The inverse-triangle law for the visit density of a pad abrasive

1. Premises and conventions

I want the share of the polishing time that one abrasive, carried round by the pad, spends over each element of wafer area. I use four premises.

(P1) Pad and wafer are rigid and touch in a plane. Each turns about a fixed axis normal to that plane. The pad axis meets the plane at O, the wafer axis meets it at C, and the offset OC is e > 0. The wafer is a disc of radius R centred on C.

(P2) The angular velocities, ω_p ≠ 0 for the pad and ω_w for the wafer, are constant. Both count as positive when counterclockwise, seen from the same side of the plane.

(P3) The abrasive is a point fixed in the pad at a distance ρ > 0 from O. It touches the wafer whenever its distance r from C is less than R.

(P4) The speed ratio s = ω_w/ω_p is irrational. This is what I mean by incommensurate.

The letter e stands for the offset throughout, and I write the exponential function as exp. By the wafer plane I mean the whole plane that turns with the wafer, continued beyond the rim, with polar coordinates r and φ about C. A patch S is an annular sector r₁ < r < r₂, φ₁ < φ < φ₂ of this plane.

Let τ(S, T) be the time that the abrasive spends in S between t = 0 and t = T. I define the visit density n by requiring, for every patch,

lim (T → ∞) τ(S, T)/T = ∫_S n dA,   dA = r dr dφ.   (1)

Thus n is a fraction of the total time per unit area, and its dimension is 1/length². The total time includes the intervals in which the abrasive is outside the rim. I have to show that the limit exists and then find n.

2. The path in the wafer plane

I describe points by complex numbers. In the fixed frame I put O at the origin and C at the point e on the positive real axis. By (P2) the polar angle θ of the abrasive about O and the rotation angle ψ of the wafer are

θ = θ₀ + ω_p t,   ψ = ψ₀ + ω_w t,

with arbitrary starting phases θ₀ and ψ₀. By (P3) the abrasive is at ρ exp(iθ), so its position relative to C is ρ exp(iθ) − e. The axes attached to the wafer have turned through ψ, and I pass to them by multiplying by exp(−iψ). The position in the wafer plane is

z = r exp(iφ) = [ρ exp(iθ) − e] exp(−iψ).   (2)

Taking the squared modulus and the argument of (2) gives

r² = ρ² + e² − 2ρe cos θ,   (3)

φ = χ(θ) − ψ,   (4)

where χ(θ) is the argument of ρ exp(iθ) − e, a smooth function modulo 2π wherever r > 0. So the pad phase fixes the radius, and at a given pad phase the wafer phase shifts the azimuth one for one.

As cos θ runs from 1 to −1, equation (3) takes r from a to b, where

a = |ρ − e|,   b = ρ + e.

I take θ in the interval from −π to π. Each radius with a < r < b is reached at two pad phases, θ = +Θ(r) and θ = −Θ(r), with

Θ(r) = arccos[(ρ² + e² − r²)/(2ρe)],   0 < Θ < π.   (5)

The abrasive therefore crosses each such circle twice per pad turn, once inwards and once outwards.

3. The triangle

The points O and C and the abrasive form a triangle with sides e, ρ and r. The angle between the sides e and ρ is Θ, so the area is

D = ½ ρe sin Θ.   (6)

To express D through the sides I square (6) and insert the cosine from (3):

16D² = 4ρ²e² − (ρ² + e² − r²)².

The right side is a difference of two squares. Its factors are 2ρe − ρ² − e² + r² = r² − a² and 2ρe + ρ² + e² − r² = b² − r². Hence

16D² = (r² − a²)(b² − r²) = (r + ρ + e)(−r + ρ + e)(r − ρ + e)(r + ρ − e),   (7)

which is Heron's formula. The same area governs the radial motion. Differentiating (3) on the branch θ = Θ gives 2r dr = 2ρe sin Θ dΘ, and by (6) the right side equals 4D dΘ. Therefore

dΘ/dr = r/(2D).   (8)

4. From the time average to a phase average

The state of the system is the pair (θ, ψ), each angle taken modulo 2π. These pairs fill a square of area 4π² with opposite edges identified. I claim that, under (P4), a continuous periodic function g(θ, ψ) obeys

lim (T → ∞) (1/T) ∫₀ᵀ g(θ(t), ψ(t)) dt = (1/(4π²)) ∬ g dθ dψ.   (9)

This is the Kronecker–Weyl equidistribution theorem. I go through its proof because it is the step that uses (P4).

First I take a single harmonic, g = exp[i(jθ + kψ)], with integers j and k. For j = k = 0 both sides of (9) equal 1. For any other pair the right side is zero. Along the motion the harmonic oscillates at the frequency Ω = jω_p + kω_w. If k = 0 and j ≠ 0, then Ω ≠ 0 because ω_p ≠ 0. If k ≠ 0, then Ω = 0 would mean s = −j/k, which (P4) excludes. So I may divide by Ω, and the time average is

exp[i(jθ₀ + kψ₀)] [exp(iΩT) − 1]/(iΩT).   (10)

Its modulus is at most 2/(|Ω|T), which tends to zero. Equation (9) thus holds for each harmonic, and by linearity for each finite sum of harmonics.

By the Weierstrass approximation theorem, a continuous periodic g differs from some such sum by less than any chosen ε over the whole square. Replacing g by that sum changes each of the two averages by less than ε. Since ε is arbitrary, (9) holds for g.

To measure a residence time I need the indicator function of a region of the square, equal to 1 inside and 0 outside. If the region is bounded by finitely many smooth arcs, I can enclose its indicator between two continuous functions that differ from each other in a thin strip along the boundary and agree elsewhere. Their phase averages approach each other as the strip narrows, and the time average of the indicator is trapped between theirs. So (9) holds for the indicator too, and by the same argument for the indicator multiplied by a continuous non-negative function.

The long-time fraction spent in such a region is therefore its area divided by 4π², whatever the starting phases.

5. The law

I take a patch with a < r₁ < r₂ < b and angular width Δφ = φ₂ − φ₁, and I find the region of the phase square that (2) maps into it.

By (5), the radial condition puts θ in one of two intervals: the one from Θ(r₁) to Θ(r₂), or its mirror image at negative θ. For each such θ, equation (4) turns the azimuthal condition into

χ(θ) − φ₂ < ψ < χ(θ) − φ₁   (modulo 2π).

This interval moves with θ, but its length is Δφ for every θ. The region consists of two bands bounded by smooth arcs, with total area 2[Θ(r₂) − Θ(r₁)]Δφ. By section 4 the limit in (1) exists and is

lim τ/T = 2[Θ(r₂) − Θ(r₁)]Δφ/(4π²).

I write the difference of Θ as the integral of (8) from r₁ to r₂, and Δφ as the integral of dφ. The factor 2 from the two crossings cancels the factor 2 in the denominator of (8), leaving

lim τ/T = ∫_S r dr dφ/(4π²D).

Comparison with (1) gives the result:

n(r) = 1/(4π²D) = 1/{π² √[(r² − a²)(b² − r²)]}   for a < r < b.   (11)

For r < a and r > b the three lengths form no triangle, the abrasive does not reach the radius r, and n = 0. The law holds under (P1) to (P4) as the long-time limit defined in (1), and on the wafer it applies for r < R. It contains neither the azimuth, nor the starting phases, nor the speeds. By (7) it is symmetric in r, ρ and e.

I can read off the factors a second way. From (3) and (4), the Jacobian of the map from (θ, ψ) to Cartesian coordinates in the wafer plane is r (∂r/∂θ)(∂φ/∂ψ) = −ρe sin θ, of magnitude 2D. The uniform phase density 1/(4π²), divided by 2D and summed over the two preimages of a point, is again (11).

6. Normalisation and shape

With u = r², the integral of (11) over the annulus a < r < b becomes

∫ n 2πr dr = (1/π) ∫ du/√[(u − a²)(b² − u)],

with u running from a² to b². The substitution u = ½(a² + b²) − ½(b² − a²) cos γ reduces the last integrand to dγ, with γ running from 0 to π. The total is 1. The open annulus thus accounts for all of the time, and no share is left to sit on its two bounding circles.

By (8), 2πr n = (1/π) dΘ/dr, and Θ tends to 0 as r tends to a. The fraction of time spent at radii below r is therefore

P(r) = Θ(r)/π.   (12)

The fraction f of the time spent in contact with the wafer is P(R) for a < R < b. It is 0 for R ≤ a and 1 for R ≥ b. For f > 0, the density per unit contact time is n/f, and the mean of n over the whole wafer is

n_mean = f/(πR²).   (13)

By (6), D is greatest when Θ is a right angle, that is, at r = √(ρ² + e²). There n has its minimum, 1/(2π²ρe). Since Θ increases with r, the density falls steadily from r = a to this radius and rises steadily from there to r = b.

For ρ ≠ e the disc r < a is not visited. As r approaches a from above, (r² − a²)/(r − a) tends to 2a and b² − r² tends to 4ρe, so that

n(r) √(r − a) → 1/[π² √(8aρe)].   (14)

The density diverges as an inverse square root. This comes from the turning point of the radial motion: by (8), |dr/dt| = 2|ω_p|D/r, which vanishes where the triangle collapses. The divergence is integrable, and (12) gives the finite time spent in a ring that borders r = a.

For ρ = e the abrasive passes through the wafer centre, a = 0, and (11) becomes n = 1/[π² r √(4e² − r²)]. The divergence is then of the form 1/r, which is integrable against the area element r dr dφ.

7. What remains for a rational ratio

Suppose that (P4) is dropped and s = m/q, with integers m and q > 0. After q pad turns both phases have changed by multiples of 2π, so the path (2) closes. All the time is then spent on a curve of finite length and zero area, and no area density satisfies (1). For equal speeds, for example, θ − ψ is constant and (2) reads

z = ρ exp[i(θ₀ − ψ₀)] − e exp(−iψ).

This is a circle of radius e whose centre lies at a distance ρ from C.

Equation (12) survives, because (3) does not contain ψ. In each whole pad turn θ sweeps its range uniformly, and the abrasive is at radii below r while |θ| < Θ(r), which is the fraction Θ/π of the turn. So for any speed ratio, (11) gives the time fraction per unit area averaged round a ring, over any whole number of pad turns. The role of (P4) is to spread that time uniformly round the ring.

8. Track length and removal

To pass from time to sliding distance I need the speed v of the abrasive relative to the wafer. Differentiating (2) gives

dz/dt = i[(ω_p − ω_w)ρ exp(iθ) + ω_w e] exp(−iψ),

and its squared modulus is

v² = (ω_p − ω_w)²ρ² + ω_w²e² + 2(ω_p − ω_w)ω_w ρe cos θ.   (15)

I replace 2ρe cos θ by ρ² + e² − r², from (3), and collect the terms in e², ρ² and r²:

v² = ω_p ω_w e² + (ω_p − ω_w)(ω_p ρ² − ω_w r²).   (16)

The speed is a function of r alone and is the same at both crossings. The track length laid down in a patch is the time integral of v times the indicator of the patch. With (P4) restored, I apply (9) to this product and repeat the change of variable of section 5. The long-time track length per unit area and unit time is

λ(r) = v(r) n(r) = v(r)/(4π²D).   (17)

For the removal I add one premise.

(P5) Preston's law holds in the contact: the local rate of depth removal is a constant K times the pressure times the sliding speed. The contact, still treated as a point, carries a constant normal load F while it is on the wafer.

The pressure integrated over the contact is F, so the abrasive removes volume at the rate KFv, or a volume KF per unit track length. Its long-time mean rate of depth removal at a radius a < r < min(R, b) is then

KFλ(r) = KF v(r)/(4π²D).   (18)

9. Numerical illustration

I take a hard pad asperity, modelled as the fixed point of (P3), at ρ = 250 mm, under a wafer of diameter 300 mm with offset e = 200 mm. For the sliding speed I assume a pad rotation rate of 1.5 turns per second and a ratio s = √3/2, which is irrational. These two assumed values enter the model's v and λ and do not enter n.

The radii are R = 150 mm, a = 50 mm and b = 450 mm. The central disc of radius a, which is 11.1 % of the wafer area, is not visited. The minimum of n lies at r = 320 mm, beyond the rim, so n falls steadily from the edge of that disc to the rim.

The radius r runs in the figure from just above a to just below b, with ρ = 250 mm and e = 200 mm held fixed, and I plot the density (11) on a logarithmic scale together with its limiting form (14) near r = a. The density rises steeply towards both turning radii and has a broad minimum of 1.01 m⁻² between them. Only the part to the left of the rim lies on the wafer, so the wafer meets the inner divergence but not the outer one.

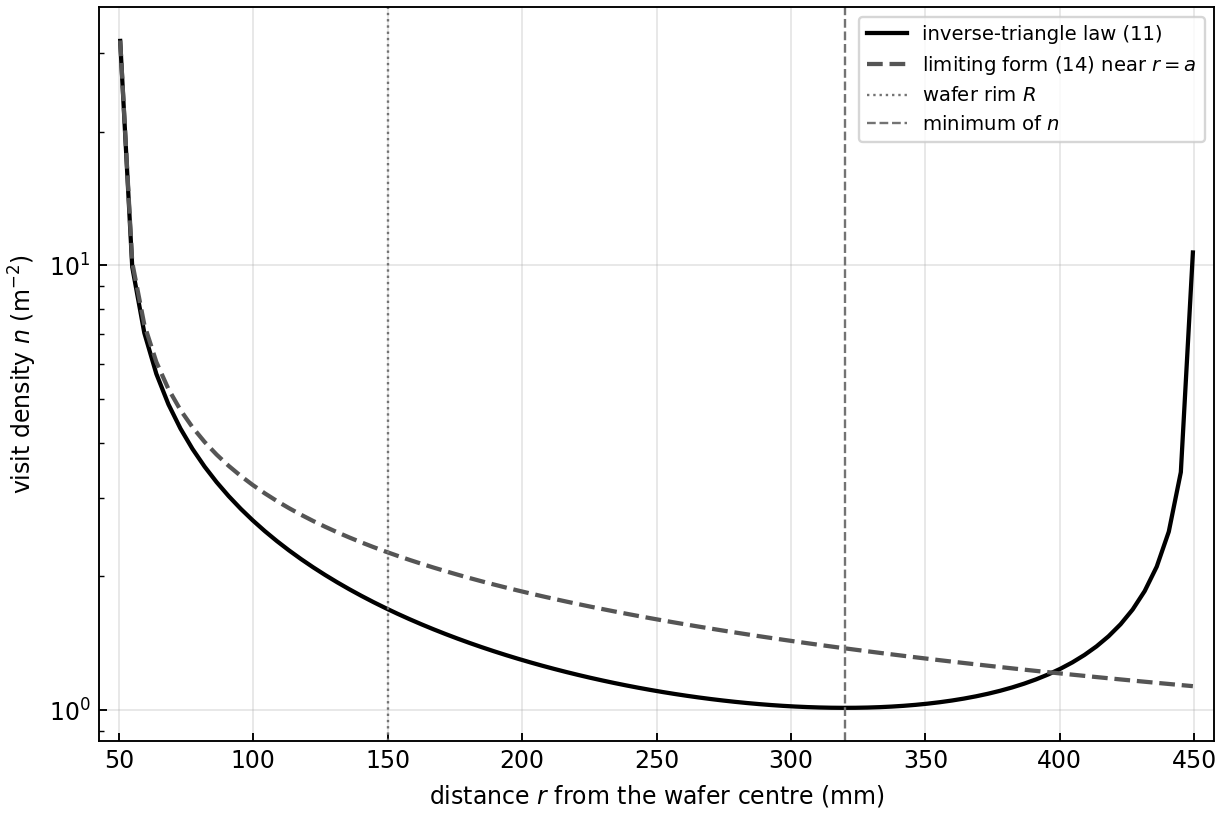

At the rim, (5) gives cos Θ = 0.800 and Θ = 0.644 rad. By (12) the asperity is in contact for f = 20.5 % of the time, and by (13) n_mean = 2.90 m⁻². The rim triangle has ρ² = e² + R², so it is right-angled at C, with D = eR/2 = 150 cm². Equations (7), (11), (16) and (17) give:

r (mm) | D (cm²) | n (m⁻²) | n/n_mean | v (m/s) | λ (m⁻¹ s⁻¹)
55 | 25.6 | 9.90 | 3.42 | 1.95 | 19.3
75 | 62.0 | 4.08 | 1.41 | 1.94 | 7.92
100 | 95.0 | 2.67 | 0.920 | 1.93 | 5.14
125 | 124 | 2.05 | 0.706 | 1.91 | 3.91
150 | 150 | 1.69 | 0.583 | 1.89 | 3.20

By (12), the ring from r = a to r = 55 mm takes 15.9 % of the contact time on 2.33 % of the wafer area. Half of the contact time is spent inside the radius at which Θ has half its rim value, r = 87.4 mm.

Integrating the speed from (15) over the time of one pass under the wafer gives a track length of 264 mm. Integrating (17) over the wafer and multiplying by the pad period gives the same length, 264 mm.

Finally I compare the removal at r = 55 mm with that at the rim. The factor KF cancels from the ratio in (18). The visit density contributes a factor of 5.86 and the sliding speed a factor of 1.03, so in this model the asperity removes material at the inner radius 6.02 times as fast as at the rim.